\paragraph{What is assumed.}
A two-level system is coupled to a single harmonic mode, without drive or dissipation. With $\hbar=1$, so that energies are angular frequencies, the Rabi Hamiltonian is
\begin{equation}\label{eq:H}
H=\omega\,a^\dagger a+\frac{\omega_0}{2}\,\sigma_x+g\,\sigma_z\,(a+a^\dagger),
\end{equation}
where $[a,a^\dagger]=1$ and $\omega,\omega_0,g$ are independent positive parameters. For a flux qubit at its symmetry point, the eigenstates $|{\uparrow}\rangle$ and $|{\downarrow}\rangle$ of $\sigma_z$ stand for the two directions of the persistent current, $\omega_0$ is the bare gap produced by tunnelling between them, and $a+a^\dagger$ is proportional to the current in an $LC$ oscillator. The bare qubit levels are $|\pm\rangle=(|{\uparrow}\rangle\pm|{\downarrow}\rangle)/\sqrt2$, for which $\sigma_x|\pm\rangle=\pm|\pm\rangle$ and $\sigma_z|\pm\rangle=|\mp\rangle$. The product of $n$ photons and the qubit state $s=\pm$ is written $|n,s\rangle$. We abbreviate
\begin{equation}
N=a^\dagger a,\qquad \beta=\frac{g}{\omega},\qquad x=4\beta^2 .
\end{equation}

\paragraph{The symmetry to note before any approximation.}
The photon parity $\Pi=(-1)^N$ obeys $\Pi a\Pi=-a$, and $\sigma_x\sigma_z\sigma_x=-\sigma_z$. Under $P=\sigma_x\Pi$ the coupling term therefore changes sign twice, while the other two terms are unchanged. Hence $[P,H]=0$. The state $|n,s\rangle$ has parity $p=s(-1)^n$, so within a sector of given $p$ the photon number fixes the qubit state. In that sector $H$ is the tridiagonal matrix
\begin{equation}\label{eq:tri}
H^{(p)}_{mn}=\Big[n\omega+p(-1)^n\frac{\omega_0}{2}\Big]\delta_{mn}
+g\big(\sqrt m\,\delta_{m,n+1}+\sqrt n\,\delta_{n,m+1}\big).
\end{equation}

\paragraph{Where the energy $-g^2/\omega$ comes from.}
Because $\sigma_z^2=1$, the oscillator and coupling terms can be completed to a square:
\begin{equation}\label{eq:square}
\omega a^\dagger a+g\sigma_z(a+a^\dagger)
=\omega\,(a^\dagger+\beta\sigma_z)(a+\beta\sigma_z)-\frac{g^2}{\omega}.
\end{equation}
Each direction of the current displaces the oscillator, in opposite senses, and both lower its energy by the same amount. To undo the displacement, define for real $\alpha$ the unitary operator $D(\alpha)=\exp[\alpha(a^\dagger-a)]$. The commutator $[a,\alpha(a^\dagger-a)]=\alpha$ is a number, so the expansion in nested commutators stops after one term and $D^\dagger(\alpha)\,a\,D(\alpha)=a+\alpha$. The polaron transformation is the displacement conditioned on the current,
\begin{equation}\label{eq:U}
U=\exp[-\beta\sigma_z(a^\dagger-a)]
=|{\uparrow}\rangle\langle{\uparrow}|\,D(-\beta)+|{\downarrow}\rangle\langle{\downarrow}|\,D(\beta).
\end{equation}
It commutes with $\sigma_z$ and gives $U^\dagger aU=a-\beta\sigma_z$, which turns the right side of \eqref{eq:square} into $\omega N-g^2/\omega$. Its generator changes sign twice under $P$, so $U$ preserves parity.

\paragraph{Why the displacement appears doubled.}
The tunnelling operator $\sigma_x=|{\uparrow}\rangle\langle{\downarrow}|+|{\downarrow}\rangle\langle{\uparrow}|$ connects the two branches of \eqref{eq:U}. Its first term acquires the factor $D^\dagger(-\beta)D(\beta)=D(2\beta)$, since displacements with the same generator add, and its second term acquires the adjoint factor. Thus
\begin{equation}\label{eq:Ht}
U^\dagger HU=\omega N-\frac{g^2}{\omega}
+\frac{\omega_0}{2}\Big[\,|{\uparrow}\rangle\langle{\downarrow}|\,D(2\beta)
+|{\downarrow}\rangle\langle{\uparrow}|\,D(-2\beta)\Big].
\end{equation}
A reversal of the current moves the equilibrium amplitude of the oscillator between $-\beta$ and $+\beta$, a distance $2\beta$. No approximation has been made so far.

\paragraph{Where the Laguerre polynomial comes from.}
We need $D_{mn}=\langle m|D(2\beta)|n\rangle$. The Baker--Campbell--Hausdorff formula, for two operators whose commutator is a number, gives $D(\alpha)=e^{-\alpha^2/2}e^{\alpha a^\dagger}e^{-\alpha a}$. The annihilating factor produces a finite sum,
\begin{equation}
e^{-\alpha a}|n\rangle=\sum_{k=0}^{n}\frac{(-\alpha)^k}{k!}\sqrt{\frac{n!}{(n-k)!}}\;|n-k\rangle .
\end{equation}
For $m\ge n$, the creating factor takes $|n-k\rangle$ to $|m\rangle$ through its term of order $m-n+k$:
\begin{equation}
\langle m|e^{\alpha a^\dagger}|n-k\rangle=\frac{\alpha^{m-n+k}}{(m-n+k)!}\sqrt{\frac{m!}{(n-k)!}} .
\end{equation}
Multiply the two, sum over $k$ and put $\alpha=2\beta$, so that $\alpha^2=x$. The sum is the one that defines the associated Laguerre polynomial,
\begin{equation}
L_n^{(j)}(x)=\sum_{k=0}^{n}\frac{(n+j)!\,(-x)^k}{k!\,(n-k)!\,(j+k)!},
\end{equation}
with $j=m-n$, and the result is
\begin{equation}\label{eq:Dmn}
D_{mn}=e^{-x/2}\,(2\beta)^{m-n}\sqrt{\frac{n!}{m!}}\;L_n^{(m-n)}(x),\qquad m\ge n .
\end{equation}
The matrix is real, and $D^\dagger(2\beta)=D(-2\beta)=\Pi D(2\beta)\Pi$. The remaining elements therefore follow from $D_{nm}=(-1)^{m-n}D_{mn}$. The diagonal elements are
\begin{equation}\label{eq:dn}
d_n\equiv D_{nn}=e^{-2\beta^2}L_n(4\beta^2),
\end{equation}
where $L_n=L_n^{(0)}$. Each $d_n$ is the overlap of two oppositely displaced copies of the normalised state $|n\rangle$, so $|d_n|\le1$.

\paragraph{Why the degeneracy causes no trouble.}
At $\omega_0=0$ every level of \eqref{eq:Ht} is twofold degenerate. Between $\langle m,s'|$ and $|n,s\rangle$, the square bracket in \eqref{eq:Ht} has the matrix element
\begin{equation}\label{eq:element}
\tfrac12\big[s+s'(-1)^{m-n}\big]D_{mn}.
\end{equation}
This vanishes for states of opposite parity and equals $sD_{mn}=p(-1)^nD_{mn}$ for states of equal parity $p$. In each sector the transformed Hamiltonian is therefore $h_p-g^2/\omega$, with an operator that acts on the oscillator alone:
\begin{equation}\label{eq:hp}
h_p=\omega N+p\,\frac{\omega_0}{2}\,M,\qquad M=D(2\beta)\,\Pi .
\end{equation}
The two members of a degenerate pair lie in different sectors, and within a sector the unperturbed levels are simple and spaced by $\omega$. Moreover $M^\dagger=\Pi D(-2\beta)=M$ and $M^2=D(2\beta)D(-2\beta)=1$. The perturbation thus has norm $\omega_0/2$, whatever the value of $g$.

\paragraph{The adiabatic spectrum.}
The adiabatic approximation keeps the diagonal of \eqref{eq:hp}, which is first-order perturbation theory in $\omega_0$. Since $pM_{nn}=sd_n$, the levels are
\begin{equation}\label{eq:ad}
E_{n,\pm}=n\omega-\frac{g^2}{\omega}\pm\frac{\omega_0}{2}\,
e^{-2g^2/\omega^2}L_n\!\left(\frac{4g^2}{\omega^2}\right).
\end{equation}
Applying $U$ gives the corresponding states in the original frame:
\begin{equation}\label{eq:states}
|\Psi_{n,\pm}\rangle=U|n,\pm\rangle
=\frac{1}{\sqrt2}\Big[\,|{\uparrow}\rangle\,D(-\beta)|n\rangle\pm|{\downarrow}\rangle\,D(\beta)|n\rangle\Big].
\end{equation}
The sign labels the superposition, and the energetic order follows from the signed splitting $\Delta_n=E_{n,+}-E_{n,-}=\omega_0d_n$. For example, $L_1(x)=1-x$, so the doublet $n=1$ of \eqref{eq:ad} is inverted for $g>\omega/2$. The lowest doublet has $L_0=1$ and keeps its order. Its splitting is the dressed qubit gap, and we define the relative Lamb shift as the fraction of the bare gap that is lost:
\begin{equation}\label{eq:lamb}
\Delta_0=\omega_0e^{-2\beta^2},\qquad
\Lambda=1-\frac{\Delta_0}{\omega_0}=1-e^{-2\beta^2}.
\end{equation}

\paragraph{What the condition $\omega_0\ll\omega$ guarantees.}
Assume $\omega_0<\omega$, and let $\lambda_0\le\lambda_1\le\dots$ be the eigenvalues of $h_p$. By Weyl's inequality, a Hermitian perturbation moves each ordered eigenvalue by no more than its norm, so $|\lambda_n-n\omega|\le\omega_0/2$. In the state $|n\rangle$, the mean of $h_p$ is the adiabatic value $\rho_n=n\omega+sd_n\omega_0/2$. Because $M^2=1$, its variance is $r_n^2=\omega_0^2(1-d_n^2)/4$.

No eigenvalue lies strictly between $\lambda_n$ and a neighbour $\lambda_{n\pm1}$, so the operator $(h_p-\lambda_n)(h_p-\lambda_{n\pm1})$ is non-negative. Its expectation value in $|n\rangle$ gives
\begin{equation}
r_n^2+(\rho_n-\lambda_n)(\rho_n-\lambda_{n\pm1})\ge0 .
\end{equation}
Both $\lambda_{n+1}-\rho_n$ and $\rho_n-\lambda_{n-1}$ are at least $\omega-\omega_0$. The upper sign then bounds $\rho_n-\lambda_n$ from above, and the lower sign bounds $\lambda_n-\rho_n$. For $n=0$ the variational inequality $\lambda_0\le\rho_0$ replaces the second bound. Together,
\begin{equation}\label{eq:bound1}
|\lambda_n-\rho_n|\le\frac{\omega_0^2\,(1-d_n^2)}{4(\omega-\omega_0)} .
\end{equation}
For $\omega_0\ll\omega$, the error of \eqref{eq:ad} is therefore small compared with $\omega_0$ for every $g$ and every $n$.

\paragraph{Why the second-order shift cancels from the splitting.}
The next term of the perturbation series of \eqref{eq:hp} is
\begin{equation}\label{eq:second}
E_n^{(2)}=\frac{\omega_0^2}{4\omega}\sum_{m\ne n}\frac{D_{mn}^2}{n-m},\qquad
E_0^{(2)}=-\frac{\omega_0^2}{4\omega}\,e^{-x}\sum_{m=1}^{\infty}\frac{x^m}{m\;m!},
\end{equation}
where the second form uses $D_{m0}^2=e^{-x}x^m/m!$ from \eqref{eq:Dmn}. This term is independent of $p$ and moves both members of a doublet equally. More generally, $h_p$ contains $p$ and $\omega_0$ through the product $p\omega_0$, so all even orders cancel from the splitting. At fixed $\beta$, the first correction to $\Delta_n$ is of order $\omega_0^3/\omega^2$.

\paragraph{What the condition $g\gg\omega$ guarantees, and what must accompany it.}
Now drop the premise $\omega_0<\omega$ and define
\begin{equation}
\xi=\sqrt{\frac{2n+1}{x}},\qquad \eta=\frac{\omega_0}{2\omega x}=\frac{\omega\omega_0}{8g^2}.
\end{equation}
From $D^\dagger(2\beta)ND(2\beta)=N+2\beta(a+a^\dagger)+x$ it follows that
\begin{equation}\label{eq:spread}
(N-n-x)M|n\rangle=(-1)^n\,2\beta\,D(2\beta)(a+a^\dagger)|n\rangle .
\end{equation}
The right side has norm $\sqrt{(2n+1)x}=x\xi$. The perturbation thus sends $|n\rangle$ to a packet of levels centred $x$ quanta higher, with relative width $\xi$. Projecting \eqref{eq:spread} on $\langle n|$ gives $|d_n|\le\xi$. Take the trial vector $\psi=|n\rangle-p\eta M|n\rangle$, whose norm is at least $1-\eta$ when $\eta<1$. Using $M^2=1$,
\begin{equation}
(h_p-n\omega)\psi=-\frac{\omega_0}{2}\Big[\frac{p}{x}(N-n-x)M|n\rangle+\eta\,|n\rangle\Big],
\end{equation}
and this has norm at most $\omega_0(\xi+\eta)/2$. By the spectral theorem, $h_p$ has an eigenvalue $\lambda$ whose distance from $n\omega$ is at most $\|(h_p-n\omega)\psi\|/\|\psi\|$. Adding $|\rho_n-n\omega|\le\omega_0\xi/2$ gives
\begin{equation}\label{eq:bound2}
|\lambda-\rho_n|\le\frac{\omega_0}{2}\Big[\xi+\frac{\xi+\eta}{1-\eta}\Big].
\end{equation}
This is small compared with $\omega_0$ when both $g^2\gg(2n+1)\omega^2$ and $g^2\gg\omega\omega_0$. Each sector thus has some level within the distance \eqref{eq:bound2} of $\rho_n$. This distance exceeds $\omega_0\xi\ge|\Delta_n|$, so the bound leaves the splitting unresolved. The splitting rests on the expansion in $\omega_0/\omega$.

\paragraph{In what sense the ground state is a cat.}
For $\omega_0<\omega$, all levels of \eqref{eq:ad} with $n\ge1$ lie above $-g^2/\omega$, and the lowest level is $E_{0,-}$. Write $|\phi_\pm\rangle=D(\pm\beta)|0\rangle$ for the coherent states of amplitude $\pm\beta$, whose overlap is $d_0=e^{-2\beta^2}$. Equation \eqref{eq:states} gives
\begin{equation}\label{eq:cat}
\begin{split}
|\Psi_{0,-}\rangle&=\frac{1}{\sqrt2}\Big[\,|{\uparrow}\rangle|\phi_-\rangle-|{\downarrow}\rangle|\phi_+\rangle\Big]\\
&=\frac12\,|-\rangle\big(|\phi_-\rangle+|\phi_+\rangle\big)
+\frac12\,|+\rangle\big(|\phi_-\rangle-|\phi_+\rangle\big).
\end{split}
\end{equation}
The first form correlates each current direction with one field amplitude. The second shows that finding the qubit in a bare level leaves the field in an even or an odd superposition of the two coherent states. In the photon number the cross terms vanish, because $\langle{\uparrow}|{\downarrow}\rangle=0$, and each branch contributes $\beta^2$. The probability $w_+$ of the upper bare level is the squared norm of the last term in \eqref{eq:cat}. Hence
\begin{equation}\label{eq:nbar}
\langle N\rangle=\frac{g^2}{\omega^2},\qquad w_+=\frac{1-e^{-2\beta^2}}{2}=\frac{\Lambda}{2}.
\end{equation}
The even and odd field states are orthogonal, so $w_+$ and $1-w_+$ are the eigenvalues of the reduced density matrix of the qubit. As $\Lambda$ approaches one, the state \eqref{eq:cat} becomes maximally entangled.

\paragraph{Which couplings the generalised rotating-wave approximation restores.}
By \eqref{eq:element}, neighbouring doublets are joined by two one-photon elements. The states $|n,+\rangle$ and $|n+1,-\rangle$ are coupled by $\kappa_n$ and separated by $\delta_n=E_{n+1,-}-E_{n,+}$, where
\begin{equation}\label{eq:kappa}
\kappa_n=\frac{\omega_0}{2}D_{n+1,n}
=\frac{\omega_0\,\beta\,e^{-2\beta^2}}{\sqrt{n+1}}\,L_n^{(1)}(4\beta^2),\qquad
\delta_n=\omega-\frac{\omega_0}{2}(d_n+d_{n+1}).
\end{equation}
The states $|n,-\rangle$ and $|n+1,+\rangle$ are coupled by $-\kappa_n$ and separated by $2\omega-\delta_n$. At resonance, $\omega_0=\omega$, and for $\beta\to0$, the first pair becomes degenerate while the second stays $2\omega$ apart.

The generalised rotating-wave approximation (GRWA) keeps those elements of \eqref{eq:Ht} that conserve the excitation number $n+(1+s)/2$ of the transformed frame. It retains the first coupling and discards the second, together with all elements that change $n$ by two or more. The state $|0,-\rangle$ has no partner and keeps the energy $E_{0,-}$. The other states form the blocks
\begin{equation}\label{eq:block}
\begin{pmatrix}E_{n,+}&\kappa_n\\ \kappa_n&E_{n+1,-}\end{pmatrix},\qquad n=0,1,2,\dots
\end{equation}
The roots of the characteristic equation $(E_{n,+}-W)(E_{n+1,-}-W)=\kappa_n^2$ are
\begin{equation}\label{eq:grwa}
W_n^{\pm}=\Big(n+\frac12\Big)\omega-\frac{g^2}{\omega}+\frac{\omega_0}{4}(d_n-d_{n+1})
\pm\frac12\sqrt{\delta_n^2+4\kappa_n^2},
\end{equation}
where the superscript labels the upper and the lower root.

\paragraph{What the GRWA gains, and what it changes in the gap.}
Set $\omega_0=\omega$ and expand in $\beta$ at fixed $n$. Then $d_n=1+O(\beta^2)$ and $L_n^{(1)}(0)=n+1$, so $\delta_n$ is of second order and $\kappa_n=g\sqrt{n+1}$ to first order. Equation \eqref{eq:grwa} becomes
\begin{equation}
W_n^{\pm}=\Big(n+\frac12\Big)\omega\pm g\sqrt{n+1}+O(g^2/\omega),
\end{equation}
the Jaynes--Cummings doublet. This is the correct first-order spectrum of \eqref{eq:H}, because first-order degenerate perturbation theory uses just the elements inside the blocks \eqref{eq:block}. The adiabatic formula has no term linear in $g$ and misses this splitting.

For $\omega_0<\omega$ every $\delta_n$ is positive, so $W_n^-$ continues $E_{n,+}$ and $W_n^+$ continues $E_{n+1,-}$. To second order in $\omega_0$ these two levels move by $-\kappa_n^2/\omega$ and $+\kappa_n^2/\omega$. Each shift is one term of the sum \eqref{eq:second}. In the lowest doublet the GRWA lowers $E_{0,+}$ and leaves $E_{0,-}$ in place, although the discarded coupling lowers $E_{0,-}$ equally at this order. The GRWA gap $W_0^--E_{0,-}$ therefore contains a term $-\kappa_0^2/\omega$, even in $\omega_0$, which the gap of \eqref{eq:H} lacks.

\paragraph{A flux qubit that loses more than 90 percent of its gap.}
By \eqref{eq:lamb}, the Lamb shift exceeds a fraction $\Lambda_*$ when
\begin{equation}
\frac{g}{\omega}>\sqrt{\frac12\ln\frac{1}{1-\Lambda_*}} .
\end{equation}
For $\Lambda_*$ equal to 90 percent the threshold is $1.07$. Take a model circuit with the assumed parameters $\omega/2\pi=6$~GHz, $\omega_0/2\pi=1$~GHz and $g/2\pi=7.2$~GHz. Then $\beta=1.20$ and $d_0=0.0561$. The gap of the model falls to $\Delta_0/2\pi=56.13$~MHz, a Lamb shift of 94.4 percent. The cat state \eqref{eq:cat} holds $1.44$ photons and has $w_+=0.472$. The lowest GRWA block has $\kappa_0/2\pi=67.4$~MHz and $\delta_0/2\pi=6.11$~GHz.

The table compares \eqref{eq:ad} and \eqref{eq:grwa} with a numerical diagonalisation of \eqref{eq:tri}, truncated to 40 photon states in each sector. The entries are $(E+g^2/\omega)/2\pi$ in MHz.

\begin{center}
\begin{tabular}{ccrrr}
\hline
$(n,s)$ & $p$ & adiabatic & GRWA & numerical\\
\hline
$(0,-)$ & $-1$ & $-28.1$ & $-28.1$ & $-37.2$\\
$(0,+)$ & $+1$ & $28.1$ & $27.3$ & $19.1$\\
$(1,+)$ & $-1$ & $5866.4$ & $5861.0$ & $5855.4$\\
$(1,-)$ & $+1$ & $6133.6$ & $6134.3$ & $6122.1$\\
$(2,-)$ & $-1$ & $11829.7$ & $11835.0$ & $11830.9$\\
$(2,+)$ & $+1$ & $12170.3$ & $12168.9$ & $12171.3$\\
\hline
\end{tabular}
\end{center}

The doublet $n=1$ is inverted, as the sign of $L_1$ requires. The largest error of the adiabatic entries is $11.5$~MHz, below the ceiling of $50$~MHz that \eqref{eq:bound1} gives when $1-d_n^2$ is replaced by one. The centre of the lowest doublet lies numerically at $-9.06$~MHz, and \eqref{eq:second} predicts $-9.06$~MHz. The numerical ground state holds $1.411$ photons, obtained from the Hellmann--Feynman relation $\langle N\rangle=\partial E/\partial\omega$ at fixed $g$ and $\omega_0$. The same relation applied to $E_{0,-}$ of \eqref{eq:ad} gives $\beta^2(1-2\omega_0d_0/\omega)=1.413$, which agrees with it to better than one percent. The value \eqref{eq:nbar} of the cat state is the term of order zero in $\omega_0$.

The common shift cancels from the gap, whose numerical value is $56.23$~MHz. The adiabatic gap of $56.13$~MHz agrees with it to better than one percent. The GRWA gap of $55.39$~MHz lies further away, lowered by its one-sided second-order shift. The numerical Lamb shift of the model is 94.4 percent of the bare gap.

The coupling $\beta$ alone fixes the adiabatic splittings $\Delta_n/\omega_0=d_n$, which the figure shows for the three lowest doublets. The gap $\Delta_0$ falls monotonically and has lost 90 percent of its bare value at $\beta=1.07$, whereas $\Delta_1$ changes sign once, at $\beta=1/2$, and $\Delta_2$ twice. The points are the numerical splittings of the model circuit, with $\beta=1.20$ and $\omega_0/\omega=0.167$, and lie close to the curves for all three doublets.

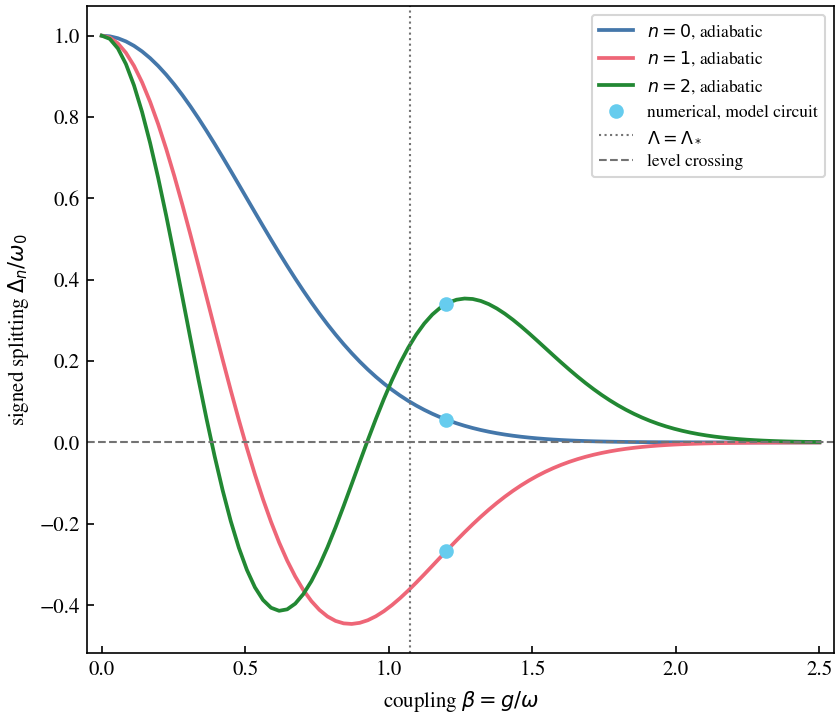

